# Rayleigh pitches of a mask grating: comments in the margin

> **The annotated result.** Light of vacuum wavelength $\lambda$ comes from air at angle $\theta$ onto a mask of pitch $p$. Order $m$ propagates in an adjoining medium of real index $n$ if
> $$\left|\sin\theta+\frac{m\lambda}{p}\right|<n .$$
> For $0<\sin\theta<n$ the first orders pass off at
> $$p_-=\frac{\lambda}{n+\sin\theta}\quad(m=-1),\qquad p_+=\frac{\lambda}{n-\sin\theta}\quad(m=+1),$$
> and diffraction amplitudes vary sharply there.

**Setting and conventions.** An attenuated MoSi grating lies on the lower face of a flat glass plate. Light enters the plate from above and leaves the grating into air, whose index is set to 1. The wavelength is 193 nm and $\sin\theta=$ 0.3. The $x$ axis runs along the grating vector, across the lines, and the plane of incidence contains it unless a comment turns it. Fields vary as $e^{-i\omega t}$. All pitches are measured on the mask.

**Question.** One condition is changed at a time, and the others stay as they are:

- (a) $\sin\theta$ rises to 0.33;
- (b) the wavelength rises to 248 nm;
- (c) the reflected orders in the glass are followed instead of the transmitted orders in air;
- (d) the plane of incidence is turned about the mask normal until it is parallel to the lines;
- (e) the modulation of the film is halved at an unchanged mean.

Which way does each Rayleigh pitch move, and how far? What happens to the sharp variation?

## Comment 1, at "angle θ in air"

The light meets the grating inside the glass, yet the formula contains the angle in air. The reason is that a flat face conserves the tangential wave vector. With $k_0=2\pi/\lambda$ this component is $k_0\sin\theta$ in air and remains $k_0\sin\theta$ in the plate, while the angle itself changes by refraction. The grating then adds $m\,2\pi/p$. Order $m$ therefore has the tangential component $k_0\alpha_m$, with
$$\alpha_m=\sin\theta+\frac{m\lambda}{p}.$$
The index of the plate has dropped out. The $n$ of the condition belongs to the medium in which the order is followed.

## Comment 2, at "propagates if"

In a medium of index $n$ the normal component of the wave vector is $k_0\sqrt{n^2-\alpha_m^2}$. It is real for $|\alpha_m|<n$, and the order carries power away from the mask. It is imaginary for $|\alpha_m|>n$, and the field decays with distance. At equality the order runs along the surface.

For $m=+1$ the condition reads $\lambda/p<n-\sin\theta$, hence $p>p_+$. For $m=-1$ it reads $\lambda/p<n+\sin\theta$, hence $p>p_-$; the other bound, $\sin\theta-\lambda/p<n$, is met because $\sin\theta<n$. Each order thus exists above its Rayleigh pitch. As the pitch shrinks, order $+1$ goes first, because the incident tilt has already brought it nearer to the edge.

In air the setting gives $p_+=$ 275.7 nm and $p_-=$ 148.5 nm.

## Comment 3, change (a): a steeper tilt

*Reasoning.* More tilt moves every $\alpha_m$ upward. Order $+1$ comes closer to the edge at $+n$ and needs a coarser pitch to stay inside, so $p_+$ rises. Order $-1$ moves away from the edge at $-n$ and tolerates a finer pitch, so $p_-$ falls. The derivatives
$$\frac{\partial p_+}{\partial\sin\theta}=\frac{p_+^2}{\lambda},\qquad \frac{\partial p_-}{\partial\sin\theta}=-\frac{p_-^2}{\lambda}$$
show that the larger pitch moves further, by the factor $(p_+/p_-)^2=$ 3.45 for a small change.

*Calculation.* For a finite increase $\delta$ of $\sin\theta$ that keeps $\sin\theta+\delta<n$,
$$\Delta p_+=\frac{\lambda\delta}{(n-\sin\theta)(n-\sin\theta-\delta)},\qquad
\Delta p_-=-\frac{\lambda\delta}{(n+\sin\theta)(n+\sin\theta+\delta)}.$$
With $\delta=$ 0.0300 these are 12.3 nm and −3.35 nm. The derivatives alone would give 11.8 nm and −3.43 nm. The finite rise of $p_+$ is larger than its linear estimate because the denominator shrinks on the way; the finite fall of $p_-$ is smaller because its denominator grows.

## Comment 4, change (b): a longer wavelength

*Reasoning.* The condition contains wavelength and pitch through the ratio $\lambda/p$. At fixed $\sin\theta$ and $n$, both Rayleigh pitches must grow in proportion to $\lambda$. Their ratio, $(n+\sin\theta)/(n-\sin\theta)$, does not change.

*Calculation.* The common factor is 1.28. It takes $p_+$ to 354.3 nm and $p_-$ to 190.8 nm. The shifts are 78.6 nm and 42.3 nm: equal in proportion, unequal in length. The wavelength dependence of film and glass does not enter, since the orders are followed in air.

## Comment 5, change (c): the orders in the glass

*Reasoning.* Reflected orders have the same $\alpha_m$ as transmitted ones, but a higher index allows them a larger tangential component. They survive to finer pitches, so both Rayleigh pitches fall. The same increase of $n$ is a larger fraction of $n-\sin\theta$ than of $n+\sin\theta$, so $p_+$ falls by the larger fraction.

*Calculation.* Let the glass have an assumed index $n_g=$ 1.56. Then $p_+$ becomes 153.2 nm, a factor 0.556, and $p_-$ becomes 103.8 nm, a factor 0.699.

The grating therefore has four first-order Rayleigh pitches, two for each side. In this model a shrinking pitch removes, in sequence, the transmitted order $+1$, the reflected order $+1$, the transmitted order $-1$ and the reflected order $-1$. The second and third steps lie 4.71 nm apart.

Compared with the Rayleigh pitches in air, those in the model glass lie lower for the same order at every tilt shown; the plot follows all four against $\sin\theta$ at $\lambda=$ 193 nm and $n_g=$ 1.56. The curves for the reflected order $+1$ and the transmitted order $-1$ cross at $\sin\theta=(n_g-1)/2=$ 0.280, just below the original tilt. At smaller tilts these two orders disappear in the opposite sequence.

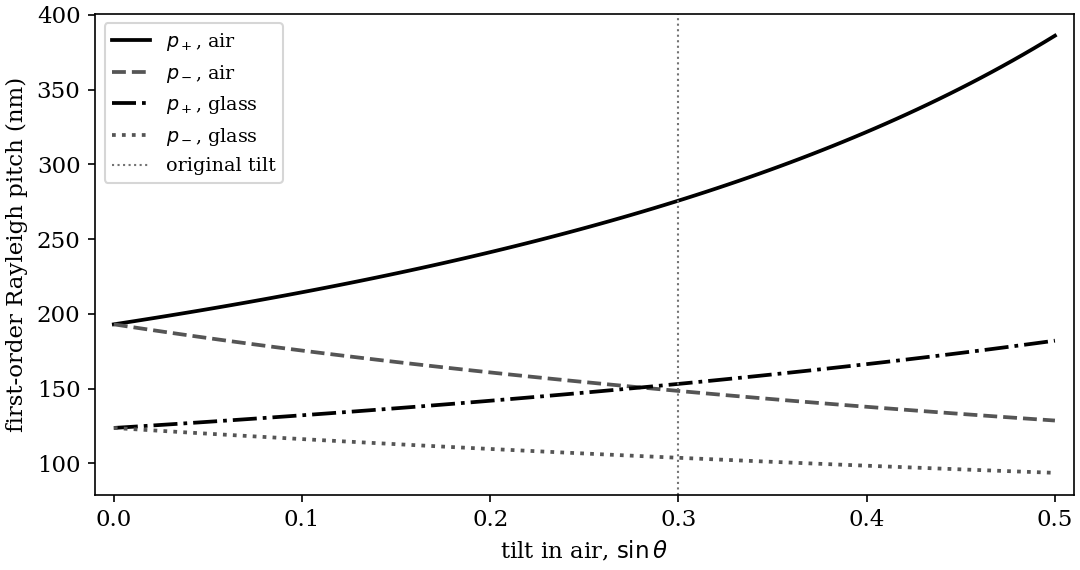

## Comment 6, change (d): a turned plane of incidence

*Reasoning.* Tilt along the grating vector is what distinguishes order $+1$ from order $-1$. Once the plane of incidence is parallel to the lines, this tilt is zero and the two pitches must coincide. The tilt has not vanished, though: it now lies along the lines and uses up part of the allowed tangential wave vector. The common pitch must then exceed $\lambda/n$, the value at normal incidence.

*Calculation.* Let $\varphi$ be the azimuth between the plane of incidence and the grating vector. The tangential components, in units of $k_0$, are $\sin\theta\cos\varphi+m\lambda/p$ across the lines and $\sin\theta\sin\varphi$ along them. Setting the sum of their squares equal to $n^2$ gives
$$p_\pm(\varphi)=\frac{\lambda}{\sqrt{n^2-\sin^2\theta\sin^2\varphi}\mp\sin\theta\cos\varphi}.$$
The product of the two denominators is $n^2-\sin^2\theta$, so
$$p_+(\varphi)\,p_-(\varphi)=\frac{\lambda^2}{n^2-\sin^2\theta}$$
does not depend on the azimuth. Whatever factor $p_+$ loses, $p_-$ gains. At a right angle both equal the geometric mean of the original pitches.

In air, an azimuth of 45° gives 252.3 nm and 162.3 nm. At a right angle both pitches are 202.3 nm: $p_+$ has moved by −73.4 nm and $p_-$ by 53.9 nm.

## Comment 7, at "vary sharply"

The propagation condition says where an order ends. Why the amplitudes of the other orders should react needs a field calculation, and a model sheet suffices for it.

**The sheet.** Let the electric field $E$ point along the lines, let $z$ run from glass to air, and let the glass fill $z<0$. The film is contracted to the plane $z=0$ while $S(x)=k_0\int\varepsilon\,dz$ is held fixed, with $\varepsilon$ its relative permittivity. Integrating the wave equation through it leaves $E$ continuous and makes its normal derivative jump by $-k_0S(x)E$. Take
$$S(x)=a+2b\cos\frac{2\pi x}{p},$$
where $a$ has an assumed real part 2 and an assumed imaginary part 1, and $b=a/2$, so that $S$ vanishes in the middle of each space. These strengths belong to the model and are no data for MoSi.

**The orders.** Define $\gamma_m=\sqrt{1-\alpha_m^2}$ in air and $\Gamma_m=\sqrt{n_g^2-\alpha_m^2}$ in glass, each root positive or positive imaginary. A wave of unit amplitude arrives in the glass. With transmitted amplitudes $t_m$, continuity gives the reflected amplitudes $t_m-\delta_{m0}$, and the jump gives
$$(\gamma_m+\Gamma_m-ia)\,t_m-ib\,(t_{m-1}+t_{m+1})=2\Gamma_0\delta_{m0}.$$
Keep the orders $-1$, $0$ and $+1$, which is a further premise of the model. Eliminating the first orders yields
$$t_0=\frac{2\Gamma_0}{C+\dfrac{b^2}{\gamma_1+G}},\qquad t_1=\frac{ib\,t_0}{\gamma_1+G},$$
$$C=\gamma_0+\Gamma_0-ia+\frac{b^2}{\gamma_{-1}+\Gamma_{-1}-ia},\qquad G=\Gamma_1-ia .$$

**The square root.** Near the air-side pitch $p_+$, the factors of $\gamma_1^2=(1-\alpha_1)(1+\alpha_1)$ are $1-\alpha_1=\lambda/p_+-\lambda/p$ and $1+\alpha_1\approx2$. To leading order
$$\gamma_1\approx\frac{\sqrt{2\lambda\,(p-p_+)}}{p_+},$$
which is real above $p_+$ and positive imaginary below. Its slope grows without bound as $p\to p_+$, whereas $C$ and $G$ have finite slopes there. Expanding $t_0$ about its value $t_0^R$ at $p_+$ gives
$$\frac{t_0}{t_0^R}\approx1+\kappa\gamma_1,\qquad \kappa=\frac{b^2}{G\,(CG+b^2)},$$
with $C$ and $G$ taken at $p_+$. The zero order thus inherits the infinite slope of an order that is just appearing.

**Both sides of the pitch.** Above $p_+$ the relative change of $|t_0|^2$ is $2\,\mathrm{Re}(\kappa)\,\gamma_1$. Below, it is $-2\,\mathrm{Im}(\kappa)\,|\gamma_1|$, because $\gamma_1$ has turned by a right angle in the complex plane. The model has $\mathrm{Re}\,\kappa=$ −0.0354 and $\mathrm{Im}\,\kappa=$ 0.0145. Both changes are negative, so $|t_0|^2$ has a pointed maximum at $p_+$.

The formulas for $t_0$ and $t_1$, evaluated 1 nm away from $p_+$, give these changes relative to the values at $p_+$:

| Quantity | Below $p_+$ | Above $p_+$ |
|---|---|---|
| squared amplitude of order 0 | −0.20 % | −0.51 % |
| squared amplitude of order +1 | 3.2 % | −4.1 % |

Order $+1$ reacts more strongly than order 0 on both sides. Below $p_+$ its amplitude is that of a field bound to the air side of the mask.

## Comment 8, change (e): a weaker film modulation

*Reasoning.* Neither $a$ nor $b$ occurs in $\alpha_m$, so both Rayleigh pitches stay where they are. The strength of the kink does change. Order 0 feels order $+1$ through light that is scattered into it and back again. Each scattering contributes one factor $b$, so to leading order in $b$ the coefficient $\kappa$ goes as $b^2$. Halving $b$ should leave about a quarter.

*Calculation.* The pitch shifts are zero. With $b$ halved and $a$ unchanged, $|\kappa|$ goes from 0.0382 to 0.00901, a factor 0.236. The factor lies below a quarter because $b^2$ also occurs in $C$ and in the denominator of $\kappa$.

## Comment 9, at "pass off": the same shift seen at a fixed pitch

A written mask has a fixed pitch, and the response then appears as an order switched on or off. Take a pitch of 280 nm in air.

*Reasoning.* This pitch lies above $p_+$ for the original tilt. Change (a) lifts $p_+$ past it, so the transmitted order $+1$ must disappear.

*Calculation.* Before the change $\alpha_1=$ 0.9893, and the order leaves at 81.6° to the normal. After it $\alpha_1=$ 1.019, and the amplitude falls by a factor $e$ over the distance
$$\frac{\lambda}{2\pi\sqrt{\alpha_1^2-1}},$$
which is 156 nm. The switch occurs at $\sin\theta=1-\lambda/p=$ 0.311.

## Comment 10, at "first orders": which kink meets an image

Let the projection lens have an image-side numerical aperture $\mathrm{NA}=$ 1.35 and a reduction $M=$ 4. By the sine condition it accepts $|\alpha_m|\le\mathrm{NA}/M=$ 0.3375 at the mask. An order that passes off in air has $|\alpha_m|=1$ and misses the lens.

At $p_+$ order $-1$ has $\alpha_{-1}=2\sin\theta-1=$ −0.400 and misses it too. Order 0 alone is collected, and the kink alters a uniform exposure. Order $-1$ enters the lens for pitches from
$$\frac{\lambda}{\sin\theta+\mathrm{NA}/M}$$
upward, here 302.7 nm, which lies above both first-order Rayleigh pitches in air.

Higher orders obey the same condition. Order $+2$ passes off at $2\lambda/(1-\sin\theta)=$ 551.4 nm. There $\alpha_{-1}=$ −0.0500, so orders 0 and $-1$ both reach the lens and form fringes. Under change (a) this pitch moves up by twice the shift of $p_+$, namely 24.7 nm.

## Summary of the responses

The starting values in air are $p_-=$ 148.5 nm and $p_+=$ 275.7 nm.

| Change | Shift of $p_-$ in nm | Shift of $p_+$ in nm |
|---|---|---|
| (a) steeper tilt | −3.35 | 12.3 |
| (b) longer wavelength | 42.3 | 78.6 |
| (c) orders in model glass | −44.7 | −123 |
| (d) tilt along the lines | 53.9 | −73.4 |
| (e) film modulation halved | 0 | 0 |

Tilt drives the two pitches apart, turning the tilt toward the lines brings them together, wavelength scales them, and a higher index lowers them. The film sets the strength of the kink and leaves its place unchanged.